**Peierls stress of a ⟨110⟩{110} screw dislocation in SrTiO₃**

**Problem.** A straight, undissociated screw dislocation in cubic SrTiO₃ has Burgers vector a[1̄10] and glides on (110). The lattice constant is a = 3.905 Å (compiled value, Zhang 2017) and the bulk modulus is B = 172.1 GPa (compiled value, Guennou 2010). Treat the crystal as elastically isotropic with an assumed Poisson ratio ν = 0.25. Let the restoring stress across the glide plane be sinusoidal in the misfit, with period b and an assumed amplitude τ_max = 10 GPa. Find the half-width ζ of the core and the Peierls stress σ_P, the resolved shear stress at which the line can no longer rest in a lattice valley.

**Solution.**

*Geometry and stiffness.* The Burgers vector has length b = √2 a = 5.52 Å. The line lies along [1̄10], so it advances along [001], where the lattice period is a′ = a. Let K be the energy factor, defined so that the dislocation's shear stress on the glide plane at distance x is Kb/(2πx). For a screw in an isotropic medium K is the shear modulus:

K = μ = 3B(1 − 2ν)/[2(1 + ν)] = 103 GPa.

*Core profile.* Let the misfit f(x) across the plane rise from 0 at x = −∞ to b at x = +∞, with density ρ = df/dx. The misfit energy per area is

γ(f) = (τ_max b/2π)[1 − cos(2πf/b)], so that dγ/df = τ_max sin(2πf/b).

With an arbitrary reference length R, the energy per length of line is

E = −(K/4π) ∬ ρ(x)ρ(x′) ln(|x − x′|/R) dx dx′ + ∫ γ(f) dx.

Vary f with its end values fixed and integrate the elastic term by parts. Stationarity requires

(K/2π) P∫ ρ(x′)/(x − x′) dx′ = −τ_max sin(2πf/b),

where P denotes the principal value. Try

f = b/2 + (b/π) arctan(x/ζ), ρ = (b/π) ζ/(x² + ζ²).

The left side becomes Kbx/[2π(x² + ζ²)] and the right side 2τ_max xζ/(x² + ζ²). They agree for every x if

ζ = Kb/(4πτ_max).

Numerically,

ζ = (103 GPa × 5.52 Å)/(4π × 10 GPa) = 4.54 Å.

*Row sum.* Inserting the profile gives γ = Kb²ζ/[4π²(x² + ζ²)]. Now sample this energy at atomic rows x = ma′, one row per period, while the profile is shifted rigidly by u. Each row represents a width a′:

W(u) = a′ Σₘ Kb²ζ/{4π²[(ma′ − u)² + ζ²]}.

Set s = 2πζ/a′ and θ = 2πu/a′. Poisson summation turns the sum into a geometric series:

W = (Kb²/4π)[1 + 2 Σₖ e^(−ks) cos kθ] = (Kb²/4π) sinh s/(cosh s − cos θ), with k = 1, 2, …

*Peierls stress.* The continuum elastic energy does not change under a rigid shift. An applied resolved shear stress σ does work σb per unit length and unit advance, so equilibrium requires σb = dW/du. The largest slope therefore gives

σ_P = (Kb/2a′) sinh s · max[sin θ/(cosh s − cos θ)²].

Setting the derivative of the bracket to zero yields cos²θ + cosh s cos θ − 2 = 0. Its root between 0 and 1 is

cos θ* = [−cosh s + √(cosh² s + 8)]/2,

and the closed form is

σ_P = (Kb/2a′) sinh s sin θ*/(cosh s − cos θ*)².

*Limits.* For a wide core, s ≫ 1, cos θ* tends to 0 and sinh s/cosh² s tends to 2e^(−s), so

σ_P → (Kb/a′) exp(−2πζ/a′).

For a narrow core, s ≪ 1, the maximum lies at θ* = s/√3, and

σ_P → (3√3/8π) τ_max a′/ζ.

This second limit exceeds τ_max, the stress at which the whole plane slips uniformly. It is thus a limit of the rigid row sum, not an attainable stress.

The plot below shows σ_P/τ_max against ζ/a′ for the closed form and both limits; in these scaled variables no other parameter remains. The closed form approaches the narrow-core limit on the left, where it exceeds τ_max, and merges with the wide-core formula on the right. The vertical line marks the SrTiO₃ core of this model at ζ/a′ = 1.16, well inside the wide-core regime.

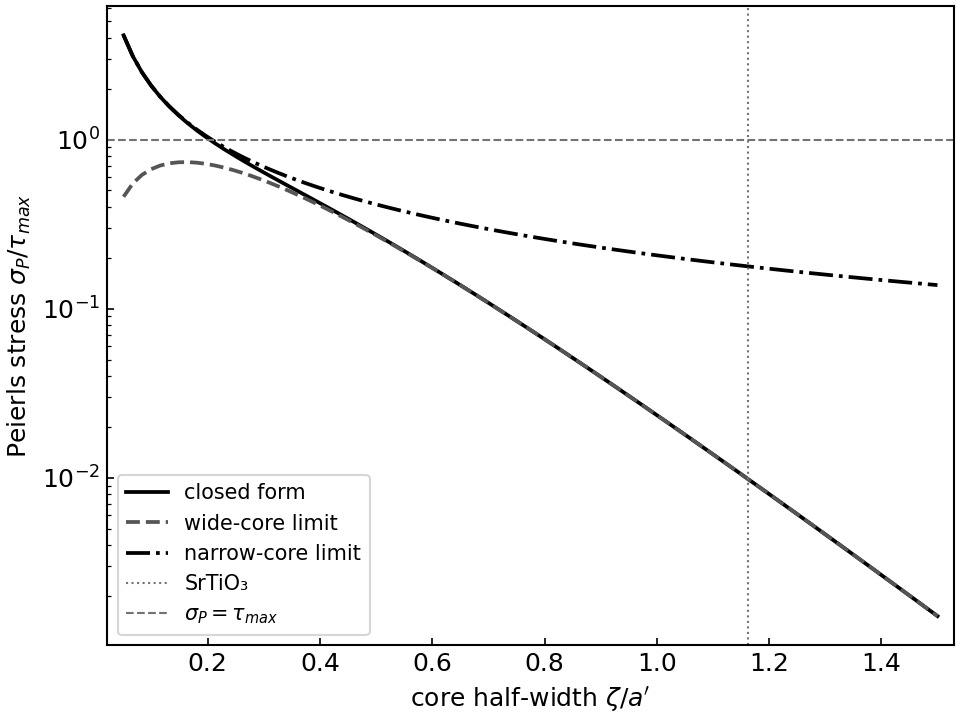

*Numbers.* Here

s = 2π × 4.54 Å/(3.905 Å) = 7.30.

The wide-core formula gives

σ_P = (103 GPa × 5.52 Å/3.905 Å) × e^(−s) = 98.5 MPa,

and the closed form gives 98.5 MPa. The ratio σ_P/τ_max is 0.00985.

*Sensitivity.* Since s = Kb/(2τ_max a′), the wide-core formula at fixed K, b and a′ gives

∂ ln σ_P/∂ ln τ_max = s.

A small fractional change in the assumed τ_max is therefore multiplied by 7.30 in σ_P.

**Answer.** For this model of SrTiO₃, ζ = 4.54 Å and σ_P = 98.5 MPa. Both values rest on the assumed ν and τ_max.